## Appendix: Mean-free-path reconstruction as a convolution in ln Λ

### Conventions and statement

A GaN substrate carries arrays of round metal nanodots that act as heaters. All dots of one array have the diameter $D$, and the pitch is the same multiple of $D$ in every array, so $D$ is the one length that distinguishes the arrays. The interface resistance is taken as already subtracted.

Let $F(\Lambda)$ be the part of the bulk conductivity $k$ carried by phonons with a bulk mean free path up to $\Lambda$. It rises from $F(0)=0$ to $F(\infty)=k$. Under a heater, the contribution of mean free path $\Lambda$ is multiplied by a suppression function $S$. The model assumes

$$S(\eta)=\frac{1}{1+\eta},\qquad \eta=\frac{\Lambda}{L},\qquad L=\frac{D}{c},$$

where $c>0$ is a number fixed by the shape of the array. The effective conductivity is then

$$k_{\rm eff}(L)=\int_0^\infty S(\Lambda/L)\,dF(\Lambda). \tag{1}$$

With an arbitrary reference length $\Lambda_r$, define the logarithmic variables $x=\ln(\Lambda/\Lambda_r)$ and $y=\ln(L/\Lambda_r)$. The same letters $F$ and $k_{\rm eff}$ are used for the functions of $x$ and $y$. The spectrum to be recovered is $f(x)=dF/dx$, the conductivity per unit of $\ln\Lambda$. It is taken as non-negative, continuous and bounded, with $\int f\,dx=k$. The kernels are

$$K(\eta)=-\frac{dS}{d\eta}=\frac{1}{(1+\eta)^2},\qquad \kappa(u)=e^uK(e^u)=\frac{1}{4\cosh^2(u/2)}.$$

The function $\kappa$ is even.

Noise enters as components $\varepsilon\sin\omega y$ of $k_{\rm eff}$, with $\omega>0$ and the same amplitude $\varepsilon$ at every $\omega$. A ripple in the spectrum has the form $A\cos\omega x$. Both extend over the whole logarithmic axis. The result has three parts.

**Convolution.** The data are a smoothed copy of the cumulative function:

$$k_{\rm eff}(L)=\int_0^\infty K(\eta)F(\eta L)\,d\eta,\qquad k_{\rm eff}(y)=\int_{-\infty}^{\infty}\kappa(y-x)F(x)\,dx. \tag{2}$$

**Noise gain.** When $f$ is recovered from $k_{\rm eff}$, a noise component of amplitude $\varepsilon$ returns as a ripple of amplitude

$$A(\omega)=\frac{\varepsilon\sinh(\pi\omega)}{\pi}. \tag{3}$$

**Resolution.** Let $\omega_c$ be the frequency at which the returned noise reaches a chosen ripple amplitude $A$. Then the smoothing width $w=\pi/\omega_c$ is

$$w=\frac{\pi^2}{\operatorname{arsinh}(\pi A/\varepsilon)}, \tag{4}$$

and it grows as $\varepsilon$ rises.

The name of $w$ has the following reason. Above $\omega_c$ the returned noise exceeds $A$, so those components are dropped. With $\hat f(\omega)=\int f(x)e^{-i\omega x}dx$, what remains is

$$\frac{1}{2\pi}\int_{-\omega_c}^{\omega_c}\hat f(\omega)e^{i\omega y}\,d\omega=\int_{-\infty}^{\infty}\frac{\sin[\omega_c(y-x)]}{\pi(y-x)}\,f(x)\,dx .$$

This is $f$ smoothed by a kernel whose central peak reaches its first zero at the distance $\pi/\omega_c=w$.

### First derivation: integration by parts and Mellin transform

**Step 1, the convolution.** Since $dS(\Lambda/L)/d\Lambda=-K(\Lambda/L)/L$, integration by parts up to a bound $M$ gives

$$\int_0^M S(\Lambda/L)\,dF=S(M/L)F(M)-S(0)F(0)+\frac1L\int_0^M K(\Lambda/L)F(\Lambda)\,d\Lambda .$$

The first boundary term is at most $k/(1+M/L)$ and vanishes as $M\to\infty$. The second is zero because $F(0)=0$. The substitution $\Lambda=\eta L$ gives the first form of (2). With $\eta=e^u$ one has $d\eta=e^u\,du$ and $F(\eta L)\to F(y+u)$, so

$$k_{\rm eff}(y)=\int_{-\infty}^{\infty}\kappa(u)F(y+u)\,du .$$

Setting $x=y+u$ and using that $\kappa$ is even gives the second form.

**Step 2, from a convolution to a product.** Because $f$ is bounded and $\kappa$ is integrable, the last integral may be differentiated under the integral sign:

$$g(y)\equiv\frac{dk_{\rm eff}}{dy}=\int_{-\infty}^{\infty}\kappa(y-x)f(x)\,dx .$$

Both $\kappa$ and $f$ are integrable, so the order of integration in the transform of $g$ may be exchanged. This gives

$$\hat g(\omega)=H(\omega)\hat f(\omega),\qquad H(\omega)=\int_{-\infty}^{\infty}\kappa(u)e^{-i\omega u}\,du .$$

In the variable $\lambda=\Lambda/\Lambda_r=e^x$ the transform of $f$ reads $\int_0^\infty f\,\lambda^{-i\omega-1}d\lambda$. This is its Mellin transform at $s=-i\omega$, so the product rule is the Mellin convolution theorem.

**Step 3, the kernel transform.** As $\kappa$ is even, the sign in the exponent of $H$ may be reversed. With $\eta=e^u$,

$$H(\omega)=\int_0^\infty\frac{\eta^{i\omega}}{(1+\eta)^2}\,d\eta .$$

For $|{\rm Re}\,s|<1$, Euler's beta integral and the reflection formula of the gamma function give

$$\int_0^\infty\frac{\eta^{s}}{(1+\eta)^2}\,d\eta=\frac{\Gamma(1+s)\Gamma(1-s)}{\Gamma(2)}=\frac{\pi s}{\sin\pi s}.$$

At $s=i\omega$ the sine is $i\sinh\pi\omega$, hence

$$H(\omega)=\frac{\pi\omega}{\sinh\pi\omega}. \tag{5}$$

Its value at $\omega=0$ is 1. As $\omega\to\infty$ it approaches $2\pi\omega e^{-\pi\omega}$, an exponential decay.

**Step 4, the noise gain.** Since $H$ has no zero on the real axis, $\hat f=\hat g/H$ determines the spectrum. To find what noise does, insert a ripple $A\cos\omega x$ into the convolution for $g$. The sine part integrates to zero by symmetry, and the result is $AH(\omega)\cos\omega y$. A noise component $\varepsilon\sin\omega y$ in $k_{\rm eff}$ contributes $\varepsilon\omega\cos\omega y$ to $g$. The inversion therefore assigns it the ripple with

$$A\,H(\omega)=\varepsilon\omega\quad\Longrightarrow\quad A=\frac{\varepsilon\omega}{H(\omega)}=\frac{\varepsilon\sinh(\pi\omega)}{\pi},$$

which is (3).

**Step 5, the width.** The gain rises with $\omega$, so a single frequency satisfies $\sinh(\pi\omega_c)=\pi A/\varepsilon$:

$$\omega_c=\frac1\pi\operatorname{arsinh}\frac{\pi A}{\varepsilon}.$$

Then $w=\pi/\omega_c$ is (4). At fixed $A$, a larger $\varepsilon$ lowers the inverse hyperbolic sine and so raises $w$.

### Second derivation: layers of the kernel and analytic continuation

This route uses no Fourier or Mellin transform of the kernel. It recovers $f$ by evaluating the data at complex $y$.

**Step 1, the convolution.** Because $S$ vanishes at infinity, it is a sum of layers,

$$S(\Lambda/L)=\int_{\Lambda/L}^{\infty}K(\eta)\,d\eta .$$

Insert this into (1). The integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged. At fixed $\eta$, the condition $\Lambda/L\le\eta$ restricts $\Lambda$ to the range from 0 to $\eta L$:

$$k_{\rm eff}(L)=\int_0^\infty K(\eta)\left[\int_0^{\eta L}dF(\Lambda)\right]d\eta=\int_0^\infty K(\eta)F(\eta L)\,d\eta .$$

The substitution $\eta=e^{x-y}$ turns $K\,d\eta$ into $\kappa(x-y)\,dx=\kappa(y-x)\,dx$, which completes (2).

**Step 2, continuation of the data.** In logarithmic variables (1) reads

$$k_{\rm eff}(y)=\int_{-\infty}^{\infty}\frac{f(x)}{1+e^{x-y}}\,dx .$$

Replace $y$ by $y+i\theta$ with $0<\theta<\pi$ and write $q=e^{x-y}$. The denominator becomes $1+qe^{-i\theta}$. Its modulus is at least 1 for $\theta\le\pi/2$ and at least $\sin\theta$ for larger $\theta$. The same bounds hold for negative angles. The integral thus converges uniformly on each strip $|\theta|\le\theta_0<\pi$ and continues $k_{\rm eff}$ analytically to $|\theta|<\pi$. The imaginary part of the integrand follows from

$$\operatorname{Im}\frac{1}{1+qe^{-i\theta}}=\frac{q\sin\theta}{1+2q\cos\theta+q^2}=\frac{\sin\theta}{2[\cosh(x-y)+\cos\theta]} .$$

Therefore

$$\frac1\pi\operatorname{Im}k_{\rm eff}(y+i\theta)=\int_{-\infty}^{\infty}P_\theta(x-y)f(x)\,dx,\qquad P_\theta(u)=\frac{\sin\theta}{2\pi(\cosh u+\cos\theta)} .$$

**Step 3, the inversion formula.** The kernel $P_\theta$ is positive. Its area follows from

$$\frac{d}{du}\,2\arctan\!\left[\tan\frac\theta2\,\tanh\frac u2\right]=\frac{\sin\theta}{\cosh u+\cos\theta},$$

since the function on the left rises by $2\theta$ from $u=-\infty$ to $u=\infty$. The area of $P_\theta$ is thus $\theta/\pi$, which tends to 1 as $\theta\to\pi$. Outside any interval $|u|<d$ the kernel is at most $\sin\theta/[2\pi(\cosh u-1)]$, and the area there tends to zero. As $f$ is continuous and bounded,

$$f(y)=\lim_{\theta\to\pi^-}\frac1\pi\operatorname{Im}k_{\rm eff}(y+i\theta). \tag{6}$$

The spectrum is read off at the distance $\pi$ from the real axis on which the data lie.

**Step 4, the noise gain.** Formula (6) is linear in the data, so noise is carried through it separately. The component $\varepsilon\sin\omega y$ is analytic for all complex $y$, and

$$\sin(\omega y+i\pi\omega)=\sin\omega y\,\cosh\pi\omega+i\cos\omega y\,\sinh\pi\omega .$$

It therefore adds to the recovered spectrum

$$\delta f(y)=\frac{\varepsilon}{\pi}\sinh(\pi\omega)\cos\omega y ,$$

whose amplitude is (3). The exponent $\pi\omega$ is the frequency times the distance of continuation.

**Step 5, the width.** Equating the amplitude to $A$ at $\omega_c=\pi/w$ gives

$$\sinh\frac{\pi^2}{w}=\frac{\pi A}{\varepsilon}.$$

The left side falls as $w$ grows, and the right side falls as $\varepsilon$ grows. More noise thus requires a larger $w$, and solving for $w$ gives (4).

### A worked model for GaN

The bulk conductivity is set to the compiled lattice value $k=$ 210 W/(m K) at 300 K (Toher 2017). The spectrum is a model with an assumed median mean free path $\Lambda_0=$ 500 nm and an assumed array factor $c=$ 2:

$$F(\Lambda)=\frac{k\Lambda}{\Lambda+\Lambda_0},\qquad f=\frac{k\Lambda\Lambda_0}{(\Lambda+\Lambda_0)^2}.$$

With $r=L/\Lambda_0\neq1$, the first form of (2) and partial fractions give

$$\frac{k_{\rm eff}}{k}=\int_0^\infty\frac{r\eta\,d\eta}{(1+\eta)^2(1+r\eta)}=\frac{r(r-1-\ln r)}{(r-1)^2}.$$

| $D$ (nm) | $r$ | $k_{\rm eff}$ (W/(m K)) |
|---|---|---|
| 50 | 0.0500 | 23.8 |
| 200 | 0.200 | 53.1 |
| 800 | 0.800 | 97.2 |

The closed form also displays the inversion. Continuation to $\theta=\pi$ replaces $r$ by $-r$ and $\ln r$ by $\ln r+i\pi$, so that

$$\frac1\pi\operatorname{Im}\frac{k\,r(r+1+\ln r+i\pi)}{(r+1)^2}=\frac{kr}{(1+r)^2},$$

which is $f$ at $\Lambda=L$.

For the resolution, take an assumed ripple amplitude $A$ of 10 % of $k$. Equation (4) then gives the widths below. The factor $e^w$ is the ratio of two mean free paths that lie $w$ apart in $\ln\Lambda$.

| $\varepsilon/k$ (%) | $\varepsilon$ (W/(m K)) | $w$ | $e^w$ |
|---|---|---|---|
| 0.1 | 0.210 | 1.53 | 4.63 |
| 1 | 2.10 | 2.38 | 10.8 |
| 3 | 6.30 | 3.24 | 25.6 |

Since $\operatorname{arsinh}z=\ln(z+\sqrt{z^2+1})$, the width approaches $\pi^2/\ln(2\pi A/\varepsilon)$ as $\varepsilon/A\to0$. It shrinks with the inverse logarithm of the noise.

An error in $c$ acts differently. If the analysis uses $c'$ in place of $c$, every $y$ is shifted by $\ln(c/c')$. The recovered spectrum moves by the same amount, so all its mean free paths are multiplied by $c/c'$. The width (4) does not contain $c$ and stays as it is.

### What each route assumes

**Both routes** assume that:

- each mean free path contributes independently, as in (1);
- $S$ depends on $\Lambda/L$ alone and has the form $1/(1+\eta)$;
- $f$ is non-negative, continuous, bounded and integrable;
- $k_{\rm eff}$ is given at all $L$;
- noise has the amplitude $\varepsilon$ at every frequency, and $A$ is chosen in advance.

**The first route** needs the boundary terms of the integration by parts to vanish. It also uses that $\kappa$ is integrable and even, and that $H$ has no real zero, so that the division by $H$ is defined. The form $1/(1+\eta)$ gives $H$ the value (5).

**The second route** needs $S$ to be the integral of a non-negative $K$. It also needs $S(e^{x-y})$ to continue analytically in $y$ up to the distance $\pi$, where its imaginary part contracts to a point. The form $1/(1+\eta)$ thus enters at the continuation itself.

The convolution follows from the dependence on $\Lambda/L$, while the exponential gain follows from the shape of $S$. A sharp cutoff, with $S=1$ for $\eta<1$ and $S=0$ for $\eta>1$, shows the difference. Equation (1) then gives $k_{\rm eff}(L)=F(L)$, and $f=dk_{\rm eff}/dy$. A noise component returns with the amplitude $\varepsilon\omega$, which grows linearly with frequency.

The frequency $\omega$ is varied in the figure, which shows the amplitude of the returned ripple divided by $\varepsilon$ for $S=1/(1+\eta)$ and for the sharp cutoff. The two gains merge at small $\omega$ and separate as the first becomes exponential. With $A$ held at 10 % and $\varepsilon$ at 1 % of $k$, the first reaches the chosen ripple amplitude at $\omega_c=$ 1.32, while the sharp cutoff stays below it over the whole range shown.

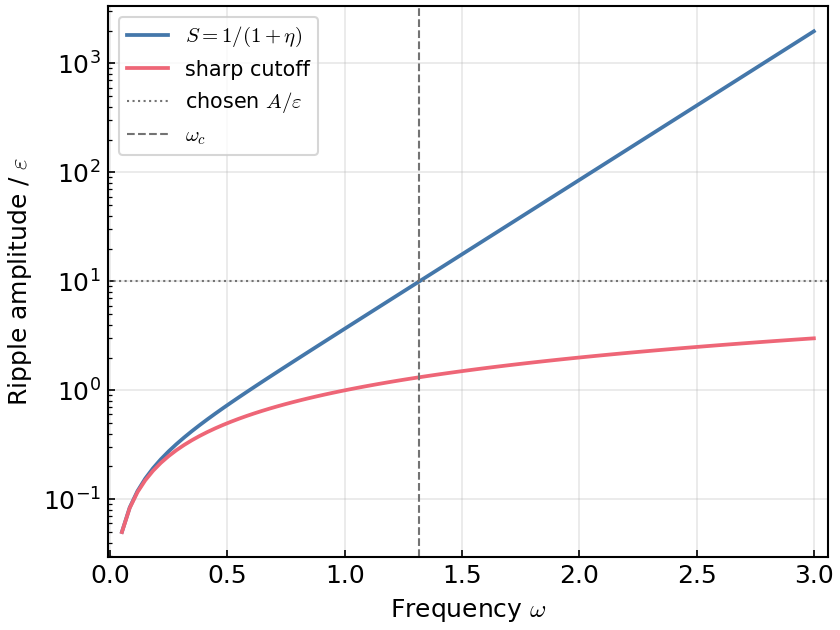

